Question: How far does the centroid of a transition array lie from the difference of the configuration averages?

I want the strength-weighted mean energy of the Tb²⁵⁺ array 4p⁶4d⁴ → 4p⁵4d⁵ without diagonalising either configuration. Can I get it from the two configuration averages and the Slater integrals? How does the correction depend on the number N of 4d electrons, both here and in 4dᴺ → 4dᴺ⁻¹4f?

Answer

At fixed radial integrals, the centroid is the difference of the configuration averages plus a fraction of one energy. That energy is the offset of the ¹P term from the average of the configuration with one hole and one excited electron. The fraction is (N − 1)/9 for 4dᴺ → 4dᴺ⁻¹4f and (9 − N)/9 for 4p⁶4dᴺ → 4p⁵4dᴺ⁺¹. The problems below derive both from one counting argument and then treat your array.

Premises and notation

Two subshells a and b have orbital angular momenta l and l′ = l ± 1. They contain g = 4l + 2 and g′ = 4l′ + 2 spin-orbitals. Every other subshell is closed or empty. The array joins the configurations

A = aⁿbᵐ and B = aⁿ⁻¹bᵐ⁺¹, with 1 ≤ n ≤ g and 0 ≤ m ≤ g′ − 1.

The n − 1 electrons in a and the m electrons in b that do not jump are the spectators.

One set of orthonormal orbitals serves for both configurations and for every n and m. The Slater integrals, the spin–orbit parameters and the radial dipole integral are therefore fixed.

The Hamiltonian H contains the kinetic energy, the nuclear attraction, the Coulomb repulsion and a one-electron spin–orbit term. Matrix elements between different configurations are dropped, so H conserves the occupation of each subshell. Within a configuration no coupling scheme is assumed. The closed subshells contribute a constant and a spherical one-electron potential.

Each line is weighted by its electric-dipole strength, with no population or frequency factor. A transition energy is the energy in B minus the energy in A. The configuration average E_av is the mean energy of all states of a configuration, each counted once. With Ē for the centroid, define

Ω = E_av(B) − E_av(A) and δ = Ē − Ω.

The shift δ is the quantity sought. The index i runs over the spin-orbitals of a and j over those of b, with annihilation operators a_i and b_j. The part of the dipole operator that leads from A to B is, without the electron charge,

D_q = Σ_ij d_q(j,i) b_j† a_i,

where d_q(j,i) is the one-electron matrix element of the Cartesian coordinate q = x, y, z. Finally, C(p,s) is a binomial coefficient, taken as zero for s < 0 or s > p.

Problem 1. Write the centroid in a form that needs no eigenstates.

Solution. Let μ and ν label the eigenstates of A and B, magnetic substates included. The strength of a pair is W(μ,ν) = Σ_q |⟨ν|D_q|μ⟩|², and summing it over the substates of two levels gives their line strength. The centroid is

Ē = Σ W(μ,ν)(E_ν − E_μ) / Σ W(μ,ν).

Now (E_ν − E_μ)⟨ν|D_q|μ⟩ = ⟨ν|[H,D_q]|μ⟩. Since D_q maps A into B, the sum over ν can be done by completeness, and the sum over μ is a trace over A:

Ē = Σ_q Tr_A(D_q†[H,D_q]) / Σ_q Tr_A(D_q†D_q).   (1)

A trace can be taken in any basis, so Slater determinants will do.

For a second form, put Q_A = Σ_q D_q†D_q and Q_B = Σ_q D_qD_q†. Both have the total strength as their trace. Splitting the commutator and using the cyclic property gives

Ē = Tr_B(HQ_B)/Tr_B(Q_B) − Tr_A(HQ_A)/Tr_A(Q_A).   (2)

If Q_A is a multiple of the identity on A, the second ratio is E_av(A), and likewise for B. A shift therefore requires that the strength be unevenly shared among the states of at least one configuration.

Problem 2. Find the one-electron sum rules and the total strength of the array.

Solution. Regard d_q as a matrix with g′ rows and g columns, and let T be the sum of |d_q(j,i)|² over q, i and j. The matrices Σ_q d_q†d_q and Σ_q d_qd_q† commute with orbital rotations and do not act on spin. By Schur's lemma each is a multiple of the identity on its subshell. Both have trace T, so

Σ_q d_q†d_q = (T/g)·1 and Σ_q d_qd_q† = (T/g′)·1.   (3)

A determinant of A allows the jump i → j if i is occupied and j is empty. Its n − 1 spectators in a then lie among the g − 1 orbitals other than i, and its m spectators in b among the g′ − 1 orbitals other than j. The number of such determinants is

K = C(g − 1, n − 1) C(g′ − 1, m),

the same for every pair i, j. Each of them contributes |d_q(j,i)|² to the denominator of (1), so the total strength is

Tr_A(Q_A) = KT.   (4)

Problem 3. Show that the centroid is linear in the two spectator numbers.

Solution. The commutator of the one-body operator D_q with a one-body operator is a one-body operator, and its commutator with a two-body operator is a two-body operator. Hence X_q = [H,D_q] has a one-body and a two-body part, and their coefficients do not depend on n or m.

Take a determinant Φ of A and insert a complete set of determinants Φ′ of B between D_q† and X_q in (1). The factor ⟨Φ|D_q†|Φ′⟩ vanishes unless Φ′ arises from Φ by a single jump. With the phase fixed by Φ′ = b_j† a_i Φ, it equals the complex conjugate d_q(j,i)*.

For two determinants that differ in one spin-orbital, the Slater–Condon rule gives

⟨Φ′|X_q|Φ⟩ = ξ_q(j,i) + Σ_t η_q(j,i;t).

Here ξ is the matrix element of the one-body part, η is the antisymmetrised element of the two-body part for the pair change (i,t) → (j,t), and t runs over the spectators present in Φ. Each spectator thus contributes additively.

Now hold i and j fixed and sum over the K determinants that allow this jump. The term ξ occurs in all of them. A given orbital t ≠ i of subshell a is occupied in the fraction

u = C(g − 2, n − 2)/C(g − 1, n − 1) = (n − 1)/(g − 1)

of them. A given orbital t ≠ j of subshell b is occupied in the fraction

v = C(g′ − 2, m − 1)/C(g′ − 1, m) = m/(g′ − 1).

The factor K cancels against (4), leaving

Ē = c₀ + c₁u + c₂v,   (5)

with

c₀ = (1/T) Σ_qij d_q(j,i)* ξ_q(j,i),

c₁ = (1/T) Σ_qij d_q(j,i)* Σ_(t in a, t ≠ i) η_q(j,i;t),

c₂ = (1/T) Σ_qij d_q(j,i)* Σ_(t in b, t ≠ j) η_q(j,i;t).

None of these three constants contains n or m.

Problem 4. Show that the difference of the configuration averages has the same form.

Solution. In the average over all determinants, every orbital of a subshell is occupied equally often, and so is every pair of orbitals of a given kind. Let ε_a and ε_b be the mean one-electron energies, to which the traceless spin–orbit term adds nothing. Let V_aa, V_bb and V_ab be the mean pair energies, direct minus exchange. Counting electrons and pairs gives

E_av = E_core + nε_a + mε_b + ½n(n − 1)V_aa + ½m(m − 1)V_bb + nmV_ab.

Replace n by n − 1 and m by m + 1, and subtract the original expression:

Ω = ε_b − ε_a + (n − 1)(V_ab − V_aa) + m(V_bb − V_ab).   (6)

Since n − 1 = (g − 1)u and m = (g′ − 1)v, this too is linear in u and v. Subtracting (6) from (5) gives

δ = α + βu + γv,   (7)

with α, β and γ independent of the occupations.

Problem 5. Fix α, β and γ from three simple arrays.

Solution. First take u = v = 0, the array a → b of a single electron. The operators Q_A and Q_B are then the two matrices in (3). Both are multiples of the identity, so (2) gives δ = 0. Hence α = 0.

Next take u = v = 1. Configuration A has one hole in b, and B has one hole in a. Let |full⟩ be the state with both subshells closed. The anticommutation rules give

D_q b_j|full⟩ = −Σ_i d_q(j,i) a_i|full⟩.

The matrix of D_q between the hole states is thus minus the transpose of d_q. By (3), Q_A and Q_B are again multiples of the identity, and δ = 0. Hence γ = −β.

Last take u = 1 and v = 0. Now A is a single closed-shell ¹S state, and B has one hole in a and one electron in b. The dipole operator is an orbital vector and does not act on spin. The three states D_q|A⟩ therefore have L = 1 and S = 0: they are the components of the one ¹P term of B. Equation (2) gives Ē = ⟨¹P|H|¹P⟩ − E_av(A), so that β equals

Δ = ⟨¹P|H|¹P⟩ − E_av(one hole in a, one electron in b).   (8)

Inserting the three constants in (7), with g − 1 = 4l + 1 and g′ − 1 = 4l′ + 1, yields

δ = Δ [(n − 1)/(4l + 1) − m/(4l′ + 1)].   (9)

Each spectator in the subshell that the electron leaves adds Δ/(4l + 1) to the shift. Each spectator in the subshell that it enters subtracts Δ/(4l′ + 1).

Problem 6. Express Δ in Slater integrals.

Solution. The spin–orbit term has zero expectation value in a singlet and zero trace, so it drops out of (8). Thus Δ is the offset of the ¹P level in LS coupling. When spin–orbit interaction spreads the ¹P state over the levels with J = 1, Δ is the strength-weighted mean of their offsets.

Let P_a and P_b be the real reduced radial functions. Put U_k = (e²/4πε₀) sᵏ/rᵏ⁺¹, where s is the smaller and r the larger of r₁ and r₂. The Slater integrals, whose superscripts are ranks and not powers, are

Fᵏ = ∬ P_a(r₁)² P_b(r₂)² U_k dr₁ dr₂,

Gᵏ = ∬ P_a(r₁)P_b(r₁) P_a(r₂)P_b(r₂) U_k dr₁ dr₂.

Write 3j symbols as (j₁ j₂ j₃; 0 0 0) and 6j symbols as {j₁ j₂ j₃; j₄ j₅ j₆}, and abbreviate θ_k = (l k l′; 0 0 0)².

Apart from a constant, the Coulomb matrix element between the particle–hole states b_j†a_i|A⟩ and b_j′†a_i′|A⟩ is

−⟨j i′|V|j′ i⟩ + ⟨j i′|V|i j′⟩,

where V is the repulsion of two electrons and |A⟩ is the closed shell.

The first term is the direct interaction with its sign reversed. Expand V in multipoles and apply Racah's formula for the scalar product of two tensor operators. In a term of orbital angular momentum L, the multipole k contributes −f_k(L)Fᵏ, with

f_k(L) = (−1)ᴸ (2l + 1)(2l′ + 1) (l k l; 0 0 0)(l′ k l′; 0 0 0) {l l′ L; l′ l k}.

The second term is the Coulomb integral of the transition density with itself. That density vanishes for a triplet. For a singlet it is a pure multipole of rank L, and the two spin directions give its amplitude a factor √2. The Wigner–Eckart theorem then gives the energy

2(2l + 1)(2l′ + 1) θ_L Gᴸ/(2L + 1).

Now average over the 4(2l + 1)(2l′ + 1) states. The F⁰ term is common to all of them and cancels in Δ. The direct terms with k > 0 average to zero, because a tensor operator of nonzero rank is traceless. The singlet of rank L has 2L + 1 states, so the exchange terms average to ½ Σ_k θ_k Gᵏ. Subtracting this average from the energy of the singlet with L = 1 gives

Δ = −Σ_(k>0) f_k(1)Fᵏ + (2/3)(2l + 1)(2l′ + 1) θ₁G¹ − ½ Σ_k θ_k Gᵏ.   (10)

Equations (9) and (10) contain no spin–orbit parameter and no Slater integral internal to a or b. The shift is set by the Coulomb integrals between the two subshells.

Problem 7. Specialise the result to the 4d → 4f and 4p → 4d arrays.

Solution. For 4dᴺ → 4dᴺ⁻¹4f take l = 2, l′ = 3, n = N and m = 0. Equation (9) becomes

δ = (N − 1)Δ_df/9, for 1 ≤ N ≤ 10,   (11)

where Δ_df is the ¹P offset in 4d⁹4f. The angular factors are f₂(1) = 8/35, f₄(1) = 2/21, θ₁ = 3/35, θ₃ = 4/105 and θ₅ = 10/231. The coefficient of G¹ in (10) is 2 − 3/70, and in terms of the 4d–4f integrals

Δ_df = −(8/35)F² − (2/21)F⁴ + (137/70)G¹ − (2/105)G³ − (5/231)G⁵.

For 4p⁶4dᴺ → 4p⁵4dᴺ⁺¹ take l = 1, l′ = 2, n = 6 and m = N. Now u = 1 and v = N/9, so

δ = (9 − N)Δ_pd/9, for 0 ≤ N ≤ 9,   (12)

where Δ_pd is the ¹P offset in 4p⁵4d. Here f₂(1) = 1/5, θ₁ = 2/15 and θ₃ = 3/35. The coefficient of G¹ is 4/3 − 1/15, and in terms of the 4p–4d integrals

Δ_pd = −(1/5)F² + (19/15)G¹ − (3/70)G³.   (13)

For positive offsets, filling the 4d subshell raises the shift of the 4d → 4f array from zero to Δ_df. It lowers the shift of the 4p → 4d array from Δ_pd to zero.

The shift δ, in units of each array's own offset Δ_df or Δ_pd, is plotted against N at fixed radial integrals for 1 ≤ N ≤ 9, where both (11) and (12) hold; only whole values of N have a meaning. The two lines have opposite slopes of 1/9 per electron and cross at N = 5, where both fractions are 4/9. The vertical line marks Tb²⁵⁺, with N = 4, whose 4p → 4d array is shifted by 5/9 of Δ_pd.

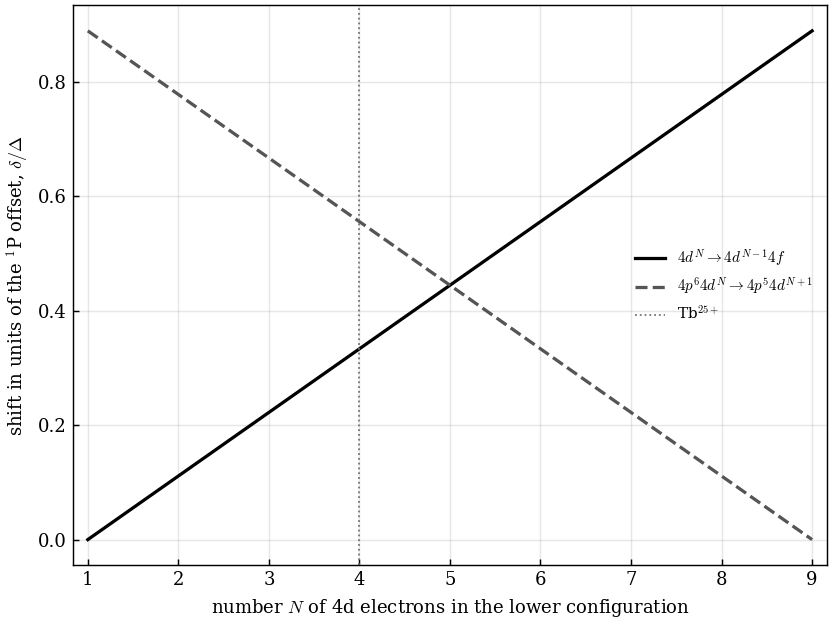

Problem 8. Check (12) at N = 8 by summing over the multiplets in LS coupling.

Solution. The array 4p⁶4d⁸ → 4p⁵4d⁹ is the two-hole array d² → dp. Two holes have the same electrostatic term energies as two electrons, apart from a constant. The lower terms have L = 0 to 4 with L + S even, and the upper terms have L′ = 1, 2, 3 with either spin. Recoupling the jumping hole to the spectator hole gives multiplet strengths proportional to

(2S + 1)(2L + 1)(2L′ + 1) {2 2 L; 1 L′ 1}².

By the orthogonality of the 6j symbols, the sum over L′ is (2S + 1)(2L + 1)/5. The lower terms thus enter with their statistical weights, and their mean energy is E_av(A).

Summing instead over the allowed L gives each upper term a weight proportional to (2S + 1)(2L′ + 1)w, where

w = 6 Σ_L (2L + 1) {2 2 L; 1 L′ 1}².

Apart from a constant, the two-electron term energies are

E = f₂(L′)F² ± 15 Σ_k θ_k {1 2 L′; 1 2 k} Gᵏ,

with the upper sign for singlets and the lower sign for triplets. Evaluating the symbols gives

¹P, ³P:  w = 1 ± 1/10,  E = F²/5 ± (G¹/15 + 9G³/35)

¹D, ³D:  w = 1 ∓ 3/10,  E = −F²/5 ± (−G¹/5 + 3G³/35)

¹F, ³F:  w = 1 ± 3/5,  E = 2F²/35 ± (2G¹/5 + 3G³/245)

The six weights (2S + 1)(2L′ + 1)w add up to 54. The mean of E with these weights is

−F²/45 + 2G¹/27 − G³/21.

With the statistical weights (2S + 1)(2L′ + 1), the mean is −G¹/15 − 3G³/70. The difference is

δ = −F²/45 + 19G¹/135 − G³/210.

This is one ninth of (13), as (12) requires.

Problem 9. Find the centroid of the Tb²⁵⁺ array 4p⁶4d⁴ → 4p⁵4d⁵. Use a model ion with the assumed round parameters F² = 20 eV, G¹ = 25 eV and G³ = 15 eV for the 4p–4d integrals, and an assumed difference of averages Ω = 160 eV.

Solution. With Z = 65, the ion has 40 electrons. The closed subshells from 1s to 4p hold 36 of them, which leaves N = 4 in 4d. The lower configuration has C(10,4) = 210 states and the upper one has 6·C(10,5) = 1512.

In any one jump, the five 4p spectators fill the five remaining 4p spin-orbitals, so u = 1. The four 4d spectators are spread over the nine remaining 4d spin-orbitals, so v = 4/9. Equations (12) and (13) give

δ = (5/9)Δ_pd = −F²/9 + (19/27)G¹ − G³/42.   (14)

This formula follows from the premises alone and does not use the assumed values.

Equation (2) shows in which configuration the shift arises. Because 4p is full in A, the operator D_q† has to refill the hole that D_q has made. With (3), this leaves

Q_A = (T/10) Σ_j b_j b_j† = (T/10)(10 − N)·1.

Every lower state therefore carries the same strength 3T/5. The total is 126 T, in agreement with (4) for K = C(9,4). The second ratio in (2) is then E_av(A), and the whole shift belongs to 4p⁵4d⁵: the strength-weighted mean of its states lies δ above their plain mean.

The numbers that follow rest on the assumed parameters and are those of the model. Equation (13) gives Δ_pd = 27.02 eV. In (14) the positive G¹ term outweighs the two negative terms:

δ = (−2.22 + 17.59 − 0.36) eV = 15.01 eV.

At the same integrals, each added 4d electron lowers the shift by Δ_pd/9 = 3.00 eV. The neighbouring arrays with N = 3 and N = 5 thus have shifts of 18.02 eV and 12.01 eV.

For 4p⁶4d⁴ → 4p⁵4d⁵ the centroid of the model lies at

Ē = Ω + (5/9)Δ_pd = 175.0 eV.

The corresponding wavelength is hc/Ē = 7.08 nm, compared with hc/Ω = 7.75 nm for the difference of the configuration averages.